Darlington loss in an n-well diode string

Device and conventions

A p⁺ diffusion in an n-well on a p-type substrate forms a vertical pnp transistor: the p⁺ region is the emitter, the n-well the base and the substrate the collector. Used as a diode, it takes current in at the p⁺ contact and passes it on at the n-well contact. The substrate is a second way out.

In a string of m such diodes, the n-well contact of each diode is wired to the p⁺ contact of the next. The last n-well contact is grounded. Diode 1 is the one at the input. The substrate is grounded as well, except where Problem 6 states otherwise.

All currents are counted positive in the direction of forward conduction:

I_E = current into the p⁺ emitter
I_B = current out of the n-well contact
I_C = current into the substrate
V_EB = emitter voltage minus base voltage
V_T = kT/q, with k the Boltzmann constant, T the temperature and q the elementary charge

Premises of the model:

• The diodes are identical and at one temperature.
• The gain β = I_C/I_B is the same constant at every current used.
• The ideality factor is one, so I_E = I₀ exp(V_EB/V_T), with I_E much larger than I₀.
• The collector junction is at zero or reverse bias.
• Series resistance in wells and wiring is left out.

Problem 1. One diode, two exits

A current I enters the p⁺ contact of a single diode. How much of it leaves through the n-well contact, and what is the voltage V₁(I) across the diode?

Solution

Current conservation gives I = I_B + I_C. With I_C = βI_B this becomes I = (β + 1)I_B, so

I_B = I/(β + 1)
I_C = βI/(β + 1)

The voltage follows from the emitter law with I_E = I:

V₁(I) = V_T ln(I/I₀)

The current I in this formula is the full input current, not the part that leaves through the well.

Problem 2. Currents along the string

A current I enters a string of m diodes. Find the emitter current I_n of diode n and the total current that the string sends into the substrate.

Solution

The base current of one diode is the emitter current of the next. By Problem 1, each passage divides the current by β + 1:

I₁ = I,  I_(n+1) = I_n/(β + 1)

Repeating this n − 1 times from the input gives

I_n = I/(β + 1)^(n−1)

The current out of the last n-well contact is I/(β + 1)^m. Everything else has gone into the substrate:

I_sub = I [1 − (β + 1)^(−m)]

This is the current pattern of a Darlington chain, read from the high-current end to the low-current end.

Problem 3. The string voltage

Find the voltage V_m(I) across the whole string.

Solution

Diode n carries I_n, so its voltage is

V_T ln(I_n/I₀) = V_T ln(I/I₀) − (n − 1) V_T ln(β + 1)

Define the loss step Δ = V_T ln(β + 1). The voltage of diode n is then V₁(I) − (n − 1)Δ. The diodes are in series, so their voltages add. The sum of n − 1 from n = 1 to m is m(m − 1)/2, and therefore

V_m(I) = m V₁(I) − [m(m − 1)/2] (kT/q) ln(β + 1)

The second term is the Darlington loss. It vanishes for m = 1, where there is no following diode, and for β = 0, where no current reaches the substrate.

Problem 4. What one more diode adds

(a) By how much does the voltage rise at fixed I when the string grows from m − 1 to m diodes?
(b) Can the added voltage become negative?
(c) Does the loss depend on the input current?

Solution

(a) Subtracting the two string voltages gives

V_m − V_(m−1) = V₁(I) − (m − 1)Δ

For β > 0 each added diode contributes Δ less than the one before it. This is the diminishing return.

(b) By Problem 2 the same difference equals V_T ln(I_m/I₀). It is positive whenever I_m exceeds I₀, which the premises require. The string voltage therefore keeps rising with m, by smaller and smaller amounts. The quadratic formula turns downward once (m − 1)Δ exceeds V₁(I), but there I_m is below I₀ and the emitter law used to derive the formula no longer applies.

(c) No. The loss contains m, T and β but not I. The slope confirms it:

dV_m/dI = mV_T/I

This is the slope of m junctions that each carry the full current I. The loss shifts the curve of voltage against current down without changing its slope at a given I.

Problem 5. Leakage at a fixed voltage

A supply holds a voltage V across the string. Find the input current, and compare it with that of a string without Darlington loss (β = 0, same I₀).

Solution

Set V_m(I) = V and divide by mV_T:

ln(I/I₀) = V/(mV_T) + [(m − 1)/2] ln(β + 1)

Taking the exponential gives

I = I₀ (β + 1)^((m−1)/2) exp[V/(mV_T)]

For β = 0 the middle factor is one. The loss thus multiplies the leakage by (β + 1)^((m−1)/2), whatever the voltage. A shift that looks modest in volts becomes a factor in current.

Problem 6. Four-diode string triggering a 1.8 V thyristor clamp

A thyristor clamp protects a pad whose normal voltage is 1.8 V. Its p⁺ anode sits in an n-well and is connected to the pad. This anode junction is diode 1 of the string. Three more well diodes lead from its n-well contact to ground, which makes four in all.

The substrate region next to the anode well is the base of the thyristor's npn transistor, whose emitter is grounded. This region is connected to ground through a resistance R and receives the collector current of diode 1 alone. The substrate under the other three diodes is grounded. The npn is modelled as off until its base reaches V_on, at which point the thyristor triggers.

The temperature is 300 K. The model parameters are assumed: β = 10, V₁ = 0.75 V at 1 mA, R = 500 Ω and V_on = 0.7 V. The leakage allowed at 1.8 V is 5 µA.

(a) At what pad current does the thyristor trigger?
(b) At what pad voltage does it trigger?
(c) Does the string meet the leakage limit, and would three diodes in all do so?

Solution

(a) Diode 1 sends βI/(β + 1) through R. Triggering requires RβI/(β + 1) = V_on, so

I_t = (β + 1)V_on/(βR) = 1.54 mA

(b) From the assumed reference point,

V₁(I_t) = 0.75 V + V_T ln(I_t/1 mA) = 0.761 V

The loss step is Δ = 62.0 mV. The four diodes share the voltage as follows:

Diode 1: 1540 µA, 0.761 V
Diode 2: 140 µA, 0.699 V
Diode 3: 12.7 µA, 0.637 V
Diode 4: 1.16 µA, 0.575 V

For m = 4 the loss is 6Δ = 0.372 V, and the trigger voltage is

V₄(I_t) = 4V₁(I_t) − 6Δ = 2.67 V

Multiplying the single-diode voltage by four would have predicted 3.04 V. The clamp triggers above the normal pad voltage, with a margin of 0.873 V.

The bias premise holds for diode 1 too: at triggering its n-well is at 1.91 V, above the 0.7 V of the adjacent substrate.

(c) The reference point fixes I₀ = 2.52 × 10⁻¹⁶ A. Problem 5 with V = 1.8 V then gives:

Four diodes, with loss: 0.333 µA
Three diodes, with loss: 33.2 µA
Three diodes, loss ignored: 3.02 µA

Four diodes meet the limit of 5 µA and three do not. A calculation that ignores the loss would have passed the three-diode version, because it misses the factor (β + 1)^((3−1)/2) = 11. For four diodes the corresponding factor is (β + 1)^(3/2) = 36.5.

By how much does the Darlington loss lower the voltage at which each string reaches the leakage limit? The plot shows the string voltage against the input current for three and four diodes at 300 K, with β = 10 and with the loss ignored, at the same I₀. At 5 µA the loss takes the three-diode string from 1.84 V down to 1.65 V, below the normal pad voltage, and the four-diode string from 2.45 V to 2.08 V, still above it.

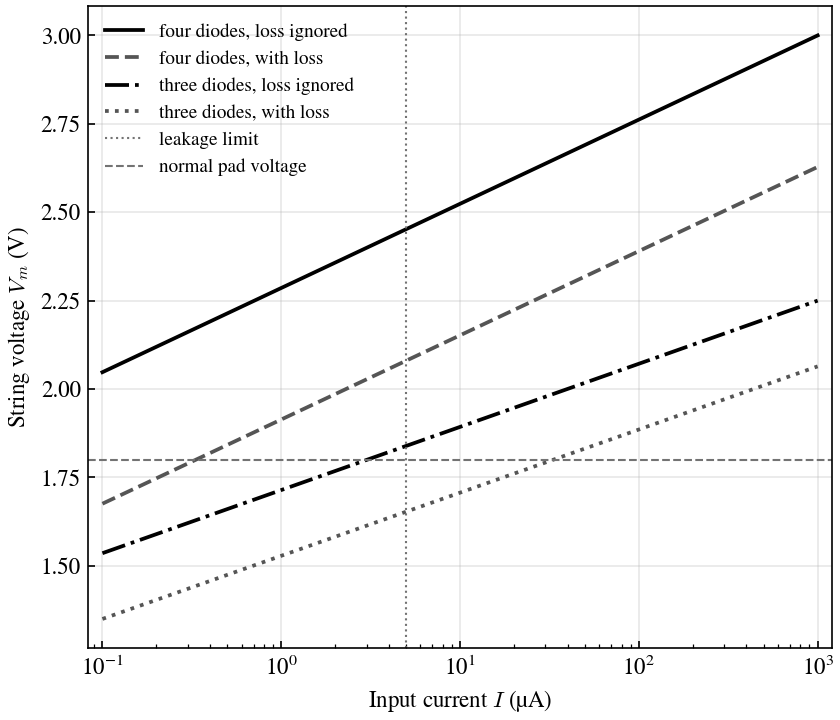

In the four-diode string at 1.8 V, diode 4 carries the smallest emitter current, 0.250 nA. This is more than a thousand times I₀, as the emitter law requires. In this model the four-diode clamp stays off at 1.8 V, keeps within its leakage limit and triggers at 2.67 V.